# Pass voltage that balances pass and program disturb

## Result

In a NAND string of $N$ cells, let the final program pulse have height $V_{\rm pgm}$ and let the unselected word lines carry $V_{\rm pass}$. The larger of the pass disturb and the program disturb is smallest at

$$V^*=\frac{V_{\rm pgm}-V_0-S\log_{10}(N-1)}{1+r}.$$

Its value there is

$$D^*=R_0\tau\,10^{(V_{\rm pgm}-V_0)/[S(1+r)]}\,(N-1)^{r/(1+r)}.$$

**Premises**

- Disturb is the unwanted threshold shift of an erased cell. It is small enough that its rate stays constant during the stress, so it equals rate times time.
- The rate is $R_0\,10^{U/S}$, where $U$ is the gate-to-channel voltage. It grows tenfold per $S$ volts, with the same $R_0$ and $S$ for both disturbs.
- An inhibited string has its channel boosted to $V_0+rV_{\rm pass}$, with $r>0$. A string being programmed has its channel at 0 V.
- Each word line receives one final pulse of length $\tau$. Earlier pulses are left out until change 4 below.
- $V_{\rm pgm}-V_0>S\log_{10}(N-1)$, so that $V^*>0$.

**Model string.** A multilevel string has $N=$ 64 cells and a final pulse of 20 V. With assumed values $V_0=$ 1 V, $r=$ 0.8 and $S=$ 1 V, the result is $V^*=$ 9.56 V.

## Proof

The pass-disturbed cell sits in a grounded string while the other $N-1$ word lines are programmed. The program-disturbed cell is inhibited while its own word line receives the pulse. Hence

$$D_{\rm pass}=(N-1)\,\tau R_0\,10^{V_{\rm pass}/S},$$

$$D_{\rm pgm}=\tau R_0\,10^{(V_{\rm pgm}-V_0-rV_{\rm pass})/S}.$$

The first rises with $V_{\rm pass}$ and the second falls. Above their crossing, $D_{\rm pass}$ exceeds the crossing value; below it, $D_{\rm pgm}$ does. The crossing therefore minimises the larger disturb. Equating the two and taking logarithms gives

$$V_{\rm pass}+S\log_{10}(N-1)=V_{\rm pgm}-V_0-rV_{\rm pass},$$

which yields $V^*$. Inserting $V^*$ into $D_{\rm pass}$ yields $D^*$. ∎

The plot below shows both disturbs of the model string, in units of $R_0\tau$, against $V_{\rm pass}$, with $N=$ 64, $V_{\rm pgm}=$ 20 V, $V_0=$ 1 V, $r=$ 0.8 and $S=$ 1 V held fixed. The larger disturb follows the falling program line up to the crossing at $V^*=$ 9.56 V and the rising pass line beyond it. The pass line is the steeper one, so setting $V_{\rm pass}$ too high costs more than setting it too low by the same amount.

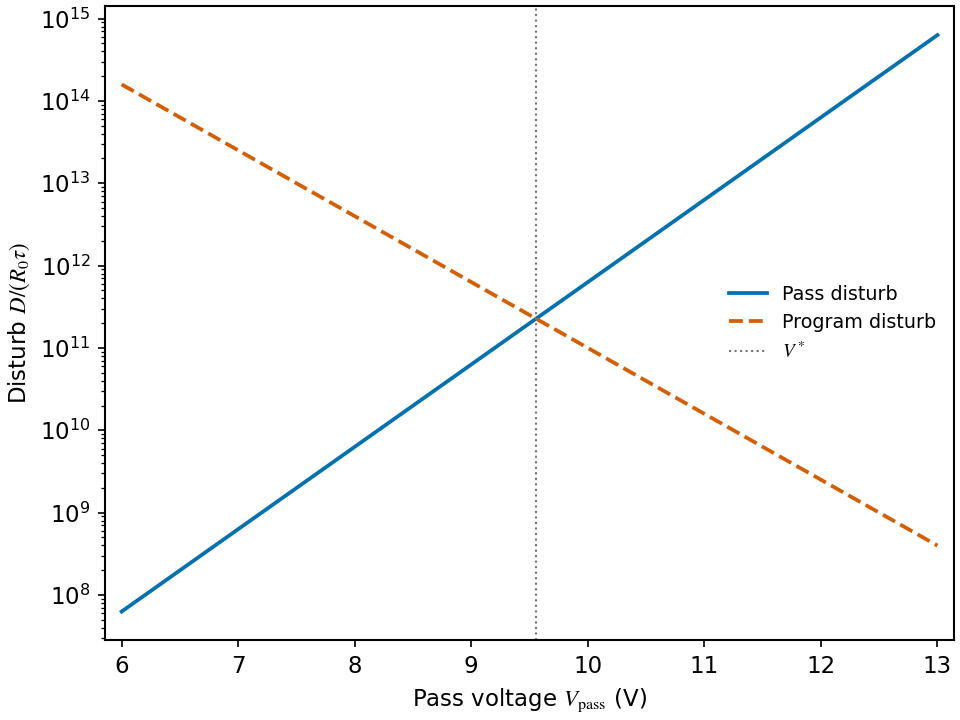

## Question

Each change below is made alone, with all other parameters held and $V_{\rm pass}$ then set to its new optimum. In which direction, and by how much, do $V^*$ and $D^*$ move?

1. The string is lengthened to 128 cells.
2. The final pulse is raised to 21 V.
3. The boost ratio $r$ falls to 0.6.
4. All 10 pulses of a staircase are counted. They have equal length $\tau$, rise in steps of 0.5 V and end at the original final height. The channel is boosted to the same potential in each.

## Answer by reasoning

1. More word lines prolong the pass stress, so $V^*$ falls. The stress time grows less than tenfold, so the fall is less than $S/(1+r)$. One disturb curve has risen and the other has stayed, so $D^*$ rises.
2. Program disturb grows, so $V^*$ rises to boost the channel further. Each added volt on the pulse is split between the boosted channel, which rises by $r$ times the shift of $V^*$, and the program stress, which rises by as much as $V^*$ to keep the balance. As $r<1$ here, $V^*$ rises by more than half a volt per added volt. $D^*$ rises.
3. The inhibited channel is boosted less, so program disturb grows and $V^*$ rises. The product $(1+r)V^*$ is fixed, which makes the rise more than a tenth of $V^*$. The crossing climbs along an unchanged pass curve, so $D^*$ rises.
4. Every pulse applies the full pass stress, but the earlier pulses apply weaker program stress. Pass disturb gains more, so $V^*$ falls. Both disturbs grow, so $D^*$ rises.

## Answer by calculation

Primes mark changed values. The result gives, for changes 1 to 3,

$$\Delta V_1=-\frac{S}{1+r}\log_{10}\frac{N'-1}{N-1},$$

$$\Delta V_2=\frac{V'_{\rm pgm}-V_{\rm pgm}}{1+r},\qquad \Delta V_3=\frac{r-r'}{1+r'}\,V^*.$$

The corresponding factors on $D^*$ are

$$\left(\frac{N'-1}{N-1}\right)^{r/(1+r)},\qquad 10^{\Delta V_2/S},\qquad 10^{\Delta V_3/S}.$$

For change 4, with $m$ pulses and step $\delta$, pass disturb is multiplied by $m$ and program disturb by

$$G=\sum_{k=0}^{m-1}10^{-k\delta/S}=\frac{1-10^{-m\delta/S}}{1-10^{-\delta/S}}.$$

Equating the two disturbs again gives

$$\Delta V_4=-\frac{S}{1+r}\log_{10}\frac{m}{G},$$

and $D^*$ is multiplied by $m\,10^{\Delta V_4/S}$.

| Change | Shift of $V^*$ (V) | New $V^*$ (V) | Factor on $D^*$ |
|---|---:|---:|---:|
| 1. Longer string | −0.169 | 9.39 | 1.37 |
| 2. Higher final pulse | 0.556 | 10.1 | 3.59 |
| 3. Weaker boost | 1.19 | 10.8 | 15.6 |
| 4. Whole staircase | −0.464 | 9.09 | 3.44 |

The signs agree with the reasoning. Of these four changes in the model string, the weaker boost raises the worst disturb most, even after $V_{\rm pass}$ has been readjusted.